# The variational principle in momentum space and Svartholm's iteration

A bound-state problem links two numbers: the strength $\lambda$ of an attractive potential and the ground-state energy $E$. The Rayleigh–Ritz principle fixes $\lambda$ and bounds $E$ from above. Here we fix $E$ and ask for the smallest $\lambda$ that produces a bound state at that energy. The Schrödinger equation then becomes an eigenvalue problem for an integral operator, and repeated application of that operator gives a falling sequence of upper bounds on the strength. We derive the sequence, solve the Coulomb case in closed form, and bound the binding energy of an exciton in a model monolayer.

## 1. Premises and conventions

Consider one non-relativistic particle of mass $\mu$, or the relative motion of two particles of reduced mass $\mu$, in $d=2$ or $d=3$ dimensions. Choose a unit of length $a$, and measure momenta in units of $\hbar/a$ and energies in units of $\hbar^2/(\mu a^2)$. The Hamiltonian is

$$H(\lambda)=\tfrac12p^2-\lambda\,v(r),\qquad \lambda>0. \tag{1}$$

The function $v$ sets the shape of the well, and the coupling $\lambda$ sets its depth. The momentum-space wave function and the scalar product are

$$\phi(\mathbf p)=\int d^dr\,e^{-i\mathbf p\cdot\mathbf r}\psi(\mathbf r),\qquad \langle\phi|\phi'\rangle=\int\frac{d^dp}{(2\pi)^d}\,\phi^*(\mathbf p)\,\phi'(\mathbf p). \tag{2}$$

The transform $\tilde v(q)$ of $v(r)$ follows the same convention. By Parseval's theorem, a matrix element can be evaluated in position space or in momentum space with the same result.

The derivation rests on three premises.

- **P1.** The potential is central, does not vanish identically, and obeys $0\le v(r)\le C/r$ for some constant $C$.
- **P2.** Its Fourier transform is a positive function: $\tilde v(q)>0$ for $q>0$.
- **P3.** The energy is fixed at $E=-k^2/2$ with $k>0$.

A trial function is any nonzero function with finite norm and finite kinetic energy.

## 2. The Schrödinger equation as an eigenvalue problem for the coupling

Move the energy to the side of the kinetic term and define

$$D(p)=\tfrac12\,(p^2+k^2).$$

The Schrödinger equation reads $D\phi=\lambda v\phi$. In momentum space $D$ is a multiplication, and by the convolution theorem $v$ is an integral operator:

$$D(p)\,\phi(\mathbf p)=\lambda\int\frac{d^dp'}{(2\pi)^d}\,\tilde v(\mathbf p-\mathbf p')\,\phi(\mathbf p'). \tag{3}$$

By P3, $D\ge k^2/2>0$, so we can divide by $D$ and take its square root. For the function $g=D\phi$, equation (3) becomes

$$\int\frac{d^dp'}{(2\pi)^d}\,\frac{\tilde v(\mathbf p-\mathbf p')}{p'^2/2+k^2/2}\,g(\mathbf p')=\frac1\lambda\,g(\mathbf p).$$

Thus $1/\lambda$ is an eigenvalue of a kernel that contains the energy as a parameter. To make the kernel symmetric, share the denominator equally between the two momenta. Put $\chi=D^{1/2}\phi$ and $K=D^{-1/2}\,v\,D^{-1/2}$, so that

$$K(\mathbf p,\mathbf p')=\frac{\tilde v(\mathbf p-\mathbf p')}{\sqrt{D(p)\,D(p')}}, \tag{4}$$

$$K\chi=\frac1\lambda\,\chi . \tag{5}$$

The solutions correspond one to one through $g=D^{1/2}\chi$, so the two kernels have the same eigenvalues.

The operator $K$ has three properties that we need. First, it is real and symmetric, because $\tilde v$ is real and even for a central potential. Second, it is non-negative, because P1 gives

$$\langle\chi|K|\chi\rangle=\langle\phi|v|\phi\rangle=\int d^dr\,v(r)\,|\psi(\mathbf r)|^2\ge0 .$$

Third, it is compact. This is the standard theorem that a potential bounded in magnitude by $C/r$, in two or three dimensions, is form-compact relative to the kinetic energy.

The spectral theorem for compact self-adjoint operators now supplies a complete orthonormal set of eigenfunctions $u_i$ with eigenvalues $\eta_i\ge0$. The positive eigenvalues are discrete, have finite multiplicity and include a largest one. Call the largest $\eta_0$ and the next $\eta_1$. Each positive eigenvalue gives a coupling $1/\eta_i$ at which $H$ has a bound state of energy $-k^2/2$. The smallest such coupling and its wave function are

$$\lambda_0=\frac1{\eta_0},\qquad \phi_*=D^{-1/2}u_0 .$$

## 3. The variational principle

Expand $\chi$ in the eigenfunctions and write $w_i=|\langle u_i|\chi\rangle|^2$ for its weights. Since no eigenvalue exceeds $\eta_0$,

$$\langle\chi|K|\chi\rangle=\sum_i w_i\eta_i\le\eta_0\sum_i w_i=\eta_0\,\langle\chi|\chi\rangle . \tag{6}$$

Return to $\phi=D^{-1/2}\chi$. The left side is $\langle\phi|v|\phi\rangle$, and the norm on the right is $\langle\phi|D|\phi\rangle$. For every trial function with $\langle\phi|v|\phi\rangle>0$ we therefore have

$$\lambda_0\le R[\phi]=\frac{\langle\phi|D|\phi\rangle}{\langle\phi|v|\phi\rangle}=\frac{(2\pi)^d\int d^dp\;\tfrac12(p^2+k^2)\,|\phi(\mathbf p)|^2}{\iint d^dp\,d^dp'\;\phi^*(\mathbf p)\,\tilde v(\mathbf p-\mathbf p')\,\phi(\mathbf p')}. \tag{7}$$

This is the momentum-space variational principle. Equality holds for $\phi=\phi_*$.

The error of the bound is of second order in the error of the function. Write $\phi=\phi_*+\delta$ and use $(D-\lambda_0v)\phi_*=0$. The terms that contain $\phi_*$ drop out of the numerator of $R[\phi]-\lambda_0$, leaving

$$R[\phi]-\lambda_0=\frac{\langle\delta|D-\lambda_0v|\delta\rangle}{\langle\phi|v|\phi\rangle}.$$

### The smallest coupling belongs to the ground state

By (1), $H(\lambda)+k^2/2=D-\lambda v$. Inequality (6) says that $D-\lambda_0v$ has no negative expectation value. Hence $H(\lambda_0)$ has no state below $-k^2/2$. It has the state $\phi_*$ at that energy, so $\phi_*$ is its ground state.

### From a bound on the coupling to a bound on the energy

Let $E_0(\lambda)$ be the lowest energy at a prescribed coupling $\lambda$. The Rayleigh–Ritz principle, applied to any trial function, gives

$$E_0(\lambda)\le-\frac{k^2}{2}+\frac{\langle\phi|D|\phi\rangle-\lambda\,\langle\phi|v|\phi\rangle}{\langle\phi|\phi\rangle}. \tag{8}$$

For $\phi=\phi_*$ the numerator is $(\lambda_0-\lambda)\langle\phi_*|v|\phi_*\rangle$, which is negative when $\lambda>\lambda_0$. For $\lambda\le\lambda_0$, on the other hand, $D-\lambda v$ is non-negative and $E_0(\lambda)\ge-k^2/2$.

This gives a test for binding. **If an upper bound on $\lambda_0$ lies below the prescribed coupling, the binding energy $-E_0$ exceeds $k^2/2$.** An upper bound that lies above the prescribed coupling leaves the question open.

## 4. The leading eigenfunction is positive and unique

Premise P2 makes the kernel (4) positive. Let $u$ be an eigenfunction with eigenvalue $\eta_0$, chosen real, as a real kernel allows. Split it into its positive and negative parts, $u=u_+-u_-$ with $u_\pm\ge0$. Its modulus $\bar u=u_++u_-$ has the same norm as $u$, and

$$\langle\bar u|K|\bar u\rangle-\langle u|K|u\rangle=4\,\langle u_+|K|u_-\rangle .$$

If both parts were nonzero, the right side would be positive and $\bar u$ would violate (6). So $u$ has one sign, which we take as non-negative. The relation $u=Ku/\eta_0$ then shows that it is strictly positive.

Two positive functions cannot be orthogonal, and four consequences follow.

1. The eigenvalue $\eta_0$ is non-degenerate, so $\eta_1<\eta_0$.
2. A positive eigenfunction of $K$ is a multiple of $u_0$, because an eigenfunction with another eigenvalue is orthogonal to $u_0$.
3. A trial function that is positive in momentum space has $w_0>0$.
4. The function $u_0$ is rotationally symmetric, because a rotation turns it into a positive eigenfunction of the same norm.

## 5. Svartholm's iteration

### Iterated functions and their moments

Choose a trial function $\phi_0$ with $w_0>0$; by consequence 3, any positive one serves. Insert it on the right of (3), omit the factor $\lambda$, divide by $D$, and repeat:

$$\phi_{n+1}(\mathbf p)=\frac{2}{p^2+k^2}\int\frac{d^dp'}{(2\pi)^d}\,\tilde v(\mathbf p-\mathbf p')\,\phi_n(\mathbf p'). \tag{9}$$

One step consists of a convolution and a division, and it needs no knowledge of $\lambda_0$. In terms of $\chi_n=D^{1/2}\phi_n$ the step is $\chi_{n+1}=K\chi_n$, so $\chi_n=K^n\chi_0$. Since $K$ is bounded, every $\chi_n$ has a finite norm and every $\phi_n$ is again a trial function.

Define the moments $M_j=\langle\chi_0|K^j|\chi_0\rangle$ for $j=0,1,2,\dots$ Because $K$ is symmetric, $n$ of its factors can be moved to the left-hand function. For even and odd orders this gives

$$M_{2n}=\langle\phi_n|D|\phi_n\rangle,\qquad M_{2n+1}=\langle\phi_n|v|\phi_n\rangle . \tag{10}$$

Each iterated function thus supplies two moments. With $w_i$ now the weights of $\chi_0$, the eigenfunction expansion gives

$$M_j=\sum_i w_i\,\eta_i^{\,j}\ \ge\ w_0\,\eta_0^{\,j}>0, \tag{11}$$

where $\eta_i^0=1$. The moments are positive, so we can form the ratios

$$R_j=\frac{M_j}{M_{j+1}}. \tag{12}$$

By (10), an even ratio $R_{2n}$ is the functional (7) evaluated with $\phi_n$. An odd ratio $R_{2n+1}$ is a half step that uses both $\phi_n$ and $\phi_{n+1}$.

### Every ratio is an upper bound

Each term of (11) is non-negative, and raising $j$ by one multiplies it by $\eta_i\le\eta_0$. Therefore $M_{j+1}\le\eta_0M_j$, which is $R_j\ge\lambda_0$.

For odd $j$ this step uses $\eta_i\ge0$, and hence $v\ge0$. An operator with the two eigenvalues $1$ and $-1/2$, each with weight 1, shows that the sign condition cannot simply be dropped. It has $M_1=1/2$ and $M_2=5/4$, so $R_1=2/5$ lies below $1/\eta_0=1$.

### The ratios do not rise

The difference of two successive ratios is

$$R_j-R_{j+1}=\frac{M_jM_{j+2}-M_{j+1}^2}{M_{j+1}M_{j+2}}.$$

Insert (11) in the numerator. The result is a double sum over $i$ and $i'$ with the terms $w_iw_{i'}(\eta_i\eta_{i'})^j(\eta_{i'}^2-\eta_i\eta_{i'})$. Averaging it with the same sum with $i$ and $i'$ exchanged completes a square:

$$M_jM_{j+2}-M_{j+1}^2=\tfrac12\sum_{i,i'}w_iw_{i'}\,(\eta_i\eta_{i'})^j\,(\eta_i-\eta_{i'})^2\ge0 . \tag{13}$$

Hence $R_{j+1}\le R_j$.

### The limit is the smallest coupling

The relative error of a ratio is

$$\frac{R_j}{\lambda_0}-1=\frac{\eta_0M_j-M_{j+1}}{M_{j+1}}=\frac{1}{M_{j+1}}\sum_{i\ne0}w_i\,\eta_i^{\,j}\,(\eta_0-\eta_i).$$

In the sum, $\eta_i^{\,j}\le\eta_1^{\,j}$ and $\eta_0-\eta_i\le\eta_0$, and the weights add up to $M_0-w_0$. In the denominator, (11) gives $M_{j+1}\ge w_0\eta_0^{\,j+1}$. Together these yield

$$0\le\frac{R_j}{\lambda_0}-1\le\frac{M_0-w_0}{w_0}\left(\frac{\eta_1}{\eta_0}\right)^{j}. \tag{14}$$

The starting function fixes the prefactor, while the potential and the energy fix the ratio $\eta_1/\eta_0$. Section 4 showed that this ratio is less than 1, so the right side tends to zero. Under P1–P3, and for a start with $w_0>0$, we have proved

$$\boxed{\,R_0\ge R_1\ge R_2\ge\dots\ge\lambda_0,\qquad \lim_{j\to\infty}R_j=\lambda_0=\frac1{\eta_0}\,} \tag{15}$$

The functions converge as well. In $\chi_n/\eta_0^{\,n}$ the component along $u_0$ stays fixed and every other component carries the factor $(\eta_i/\eta_0)^n$. After normalisation, $\phi_n$ therefore tends to the ground state of $H(\lambda_0)$.

## 6. The Coulomb potential in closed form

Take $v=1/r$. Its transform is $4\pi/q^2$ in three dimensions and $2\pi/q$ in two, so P1 and P2 hold. We need the standard transform of $e^{-kr}/r$ and that of $e^{-kr}$, which follows from it by applying $-\partial/\partial k$:

| Function | Transform for $d=3$ | Transform for $d=2$ |
|---|---|---|
| $e^{-kr}/r$ | $4\pi\,(p^2+k^2)^{-1}$ | $2\pi\,(p^2+k^2)^{-1/2}$ |
| $e^{-kr}$ | $8\pi k\,(p^2+k^2)^{-2}$ | $2\pi k\,(p^2+k^2)^{-3/2}$ |

Try $\psi=e^{-kr}$. The second row is then $\phi$, and the first row is $v\phi$, the integral in (3). Multiplying the second row by $D=(p^2+k^2)/2$ gives $k$ times the first row for $d=3$, and $k/2$ times the first row for $d=2$. So (3) is satisfied. The solution is positive, and consequence 2 of Section 4 identifies it as the ground state:

$$\phi_*\propto(p^2+k^2)^{-(d+1)/2},\qquad \lambda_0=\tfrac12(d-1)\,k . \tag{16}$$

Now set $\lambda_0=Z$, the strength of the potential $-Z/r$. In three dimensions $k=Z$, and $(p^2+k^2)^{-2}$ is the ground state with $E=-Z^2/2$. In two dimensions $k=2Z$, and $(p^2+k^2)^{-3/2}$ is the ground state with $E=-2Z^2$. An iteration started from (16) reproduces its starting function up to a factor, and all its ratios equal $\lambda_0$.

## 7. An exciton in a polarisable sheet

### The Rytova–Keldysh interaction

Model an exciton as an electron and a hole with isotropic parabolic bands and reduced mass $\mu$, confined to a sheet of zero thickness, with the centre of mass at rest. The medium on both sides has relative permittivity $\kappa$. The sheet responds locally and statically to an in-plane field $\mathbf F$, with a dipole moment per area $2\varepsilon_0r_0\mathbf F$ in SI units. This relation defines the screening length $r_0$.

Place a point charge $e$ in the sheet. By Laplace's equation, the Fourier component of the potential with in-plane wave number $Q$ falls off as $\Phi\,e^{-Q|z|}$ on both sides. The induced sheet charge is minus the divergence of the polarisation, with the transform $-2\varepsilon_0r_0Q^2\Phi$. Gauss's law across the sheet then reads

$$2\varepsilon_0\kappa\,Q\,\Phi=e-2\varepsilon_0r_0Q^2\,\Phi .$$

Solving for $\Phi$ gives the electron–hole interaction $-e\Phi=-e^2/[2\varepsilon_0Q(\kappa+r_0Q)]$. Choose the unit of length $a=4\pi\varepsilon_0\kappa\hbar^2/(\mu e^2)$ and put $q=Qa$. The problem takes the form (1) with $d=2$ and

$$\tilde v(q)=\frac{2\pi}{q\,(1+\rho q)},\qquad \rho=\frac{r_0}{\kappa a},\qquad \lambda=1 . \tag{17}$$

Premise P2 holds by inspection. To check P1, write $1/(1+\rho q)=\int_0^\infty e^{-t(1+\rho q)}\,dt$ and use the standard two-dimensional transform pair $2\pi e^{-qz}/q$ and $(r^2+z^2)^{-1/2}$:

$$v(r)=\int_0^\infty\frac{e^{-t}\,dt}{\sqrt{r^2+\rho^2t^2}} . \tag{18}$$

The integrand is positive and at most $e^{-t}/r$. Hence $0<v\le1/r$, and the result (15) applies.

### A basis in which the iteration is a matrix product

By consequence 4 of Section 4, rotationally symmetric functions suffice. With $x=2kr$ and the Laguerre polynomials $L_\alpha$, take $S_\alpha=e^{-x/2}L_\alpha(x)$ for $\alpha=0,1,\dots$ On such functions $D$ acts as $\tfrac12k^2(1-4\partial_x^2-4x^{-1}\partial_x)$. Laguerre's equation, $xL_\alpha''+(1-x)L_\alpha'+\alpha L_\alpha=0$, then gives

$$DS_\alpha=\frac{2k^2}{x}\,e^{-x/2}\left[-xL_\alpha''-(1-x)L_\alpha'+\tfrac12L_\alpha\right]=\frac{k\,(\alpha+\frac12)}{r}\,S_\alpha . \tag{19}$$

The Laguerre polynomials are orthonormal with weight $e^{-x}$, and $d^2r/r=(\pi/k)\,dx$ after the angular integration. Thus $\langle S_\alpha|D|S_\beta\rangle=\pi(\alpha+\frac12)\,\delta_{\alpha\beta}$. For the rescaled functions $f_\alpha=S_\alpha/\sqrt{\pi(\alpha+\frac12)}$, the vectors $D^{1/2}f_\alpha$ are orthonormal, and the matrix of $K$ between them is $\mathsf K_{\alpha\beta}=\langle f_\alpha|v|f_\beta\rangle$.

A product $S_\alpha S_\beta$ is a sum of terms $x^{l-1}e^{-x}$ with $l\ge1$. Their transforms follow from the standard integral

$$\int_0^\infty x^l e^{-x}J_0(x\tan\theta)\,dx=l!\,\cos^{l+1}\!\theta\;P_l(\cos\theta),$$

where $J_0$ is the Bessel function, $P_l$ is a Legendre polynomial and $\tan\theta=q/(2k)$. The transform of $x^{l-1}e^{-x}$ is $\pi/(2k^2)$ times this integral. By Parseval's theorem we multiply it by $\tilde v$ and integrate over $d^2q/(2\pi)^2$, which amounts to integrating with $dq/(1+\rho q)$. With $dq=2k\,d\theta/\cos^2\theta$ and $b=2k\rho$, the result is

$$\int d^2r\;v\,x^{l-1}e^{-x}=\frac{\pi}{k}\,l!\,I_l,\qquad I_l=\int_0^{\pi/2}\frac{\cos^l\!\theta\;P_l(\cos\theta)}{\cos\theta+b\sin\theta}\,d\theta . \tag{20}$$

Insert the expansion $L_\alpha=\sum_{\sigma=0}^{\alpha}A_{\alpha\sigma}x^\sigma$, whose coefficients are $A_{\alpha\sigma}=(-1)^\sigma\binom{\alpha}{\sigma}/\sigma!$, to obtain

$$\mathsf K_{\alpha\beta}=\frac{\sum_{\sigma,\tau}A_{\alpha\sigma}A_{\beta\tau}\,(\sigma+\tau+1)!\;I_{\sigma+\tau+1}}{k\,\sqrt{(\alpha+\frac12)(\beta+\frac12)}} . \tag{21}$$

The energy bound (8) also needs the overlaps $\mathsf O_{\alpha\beta}=\langle f_\alpha|f_\beta\rangle$. Here $d^2r=\pi x\,dx/(2k^2)$, and the recurrence $xL_\alpha=(2\alpha+1)L_\alpha-(\alpha+1)L_{\alpha+1}-\alpha L_{\alpha-1}$ makes the matrix tridiagonal:

$$\mathsf O_{\alpha\alpha}=\frac1{k^2},\qquad \mathsf O_{\alpha,\alpha+1}=\mathsf O_{\alpha+1,\alpha}=-\frac{\alpha+1}{k^2\sqrt{(2\alpha+1)(2\alpha+3)}} . \tag{22}$$

### Truncation preserves the bounds

Keep the first $N$ basis functions, and represent $\phi=\sum_\alpha c_\alpha f_\alpha$ by its real coefficient vector $\mathbf c$. Then

$$\langle\phi|D|\phi\rangle=\mathbf c^T\mathbf c,\qquad \langle\phi|v|\phi\rangle=\mathbf c^T\mathsf K\mathbf c,\qquad \langle\phi|\phi\rangle=\mathbf c^T\mathsf O\mathbf c .$$

The largest eigenvalue of the $N\times N$ matrix $\mathsf K$ is the maximum of $1/R[\phi]$ over this subspace. By (7), its reciprocal $\lambda^{(N)}$ is at least $\lambda_0$, and enlarging the subspace cannot raise it.

The iteration becomes $\mathbf c_{n+1}=\mathsf K\mathbf c_n$. The matrix is symmetric and non-negative, so the proofs of Section 5 carry over with $\lambda^{(N)}$ in place of $\lambda_0$. Its ratios do not rise and obey $R_j\ge\lambda^{(N)}\ge\lambda_0$. They converge to $\lambda^{(N)}$ according to (14) when the top eigenvalue of the matrix is simple and the start overlaps its eigenvector.

## 8. Numerical illustration: a model monolayer

Take a model of a two-dimensional channel of the monolayer WS₂ kind, with an assumed reduced mass of 0.2 electron masses and an assumed screening length $r_0$ of 4 nm. It is suspended in vacuum, so $\kappa$ = 1. All results below belong to this model and are not values for the material. We ask whether its exciton is bound by more than 500 meV.

The unit of length is $a$ = 0.265 nm, and the unit of energy is $\hbar^2/(\mu a^2)$ = 5.44 eV. The screening parameter is $\rho$ = 15.1. Setting $k^2/2$ equal to the chosen binding energy in these units gives $k$ = 0.4287 and $b$ = 12.96.

Start from $\phi_0=f_0$, which is the two-dimensional Coulomb function (16) and is positive in momentum space. Then $M_0=1$ and $M_j=(\mathsf K^j)_{00}$. Equation (21) gives $M_1=2I_1/k$, and quadrature of (20) gives $I_1$ = 0.1841. The first bound is $R_0=k/(2I_1)$ = 1.1639. It exceeds the model's coupling $\lambda=1$, so it leaves the question open.

Now iterate with $N=8$. Diagonalising the same matrix gives the limit $\lambda^{(8)}$ = 0.94632, the eigenvalue ratio $\eta_1/\eta_0$ = 0.563 and the starting weight $w_0$ = 0.701. The conditions for convergence are therefore met. The table compares the error of each ratio with the bound (14) for this matrix.

| $j$ | $R_j$ | $R_j/\lambda^{(8)}-1$ | Right side of (14) |
|---|---|---|---|
| 0 | 1.1639 | 0.23 | 0.43 |
| 1 | 1.0222 | 0.080 | 0.24 |
| 2 | 0.9799 | 0.036 | 0.14 |
| 3 | 0.9628 | 0.017 | 0.076 |
| 4 | 0.9548 | 0.0089 | 0.043 |
| 8 | 0.9471 | 7.7 × 10⁻⁴ | 0.0043 |
| 16 | 0.9463 | 7.5 × 10⁻⁶ | 4.4 × 10⁻⁵ |

The ratios fall toward $\lambda^{(8)}$ from above. The smaller basis $N=4$ has the higher limit $\lambda^{(4)}$ = 0.94633, as the subspace argument requires. The ratio $R_4$ is below 1. By the test of Section 3, the model exciton is bound by more than 500 meV.

How fast do the ratios approach their limit, and how early do they decide the test? The plot shows their relative error on a logarithmic scale for $N=8$ and a chosen binding energy of 500 meV: the errors stay below the bound (14) and become nearly parallel to it, shrinking at large $j$ by a factor of about $\eta_1/\eta_0$ = 0.56 per order. Points below the horizontal line have $R_j<1$ and so pass the test, which already happens at $j=2$.

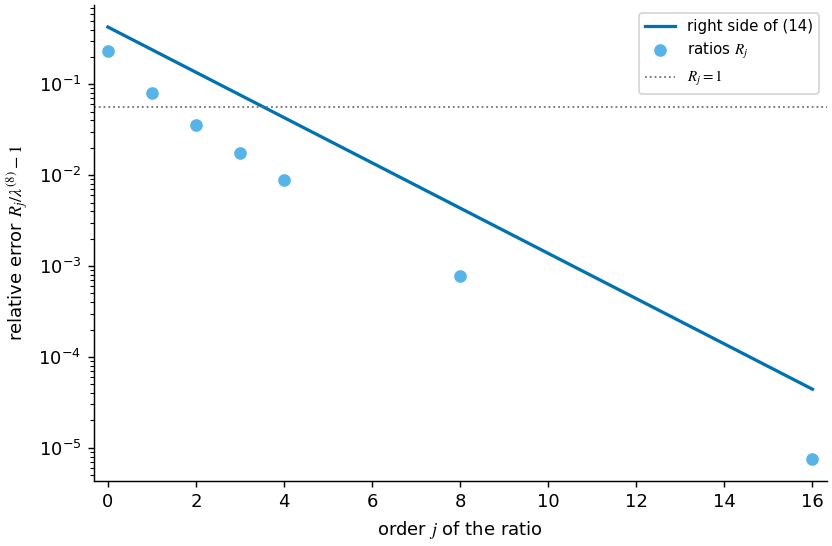

To sharpen this statement, insert the iterated function $\phi_n$ in (8) with $\lambda=1$ and use (10):

$$-E_0\ \ge\ \frac{k^2}{2}+\frac{M_{2n+1}-M_{2n}}{\mathbf c_n^T\,\mathsf O\,\mathbf c_n}.$$

The starting function, $n=0$, gives a lower bound of 359 meV on the binding energy. After eight iterations the same formula shows that the binding energy of the model exciton is at least **536 meV**.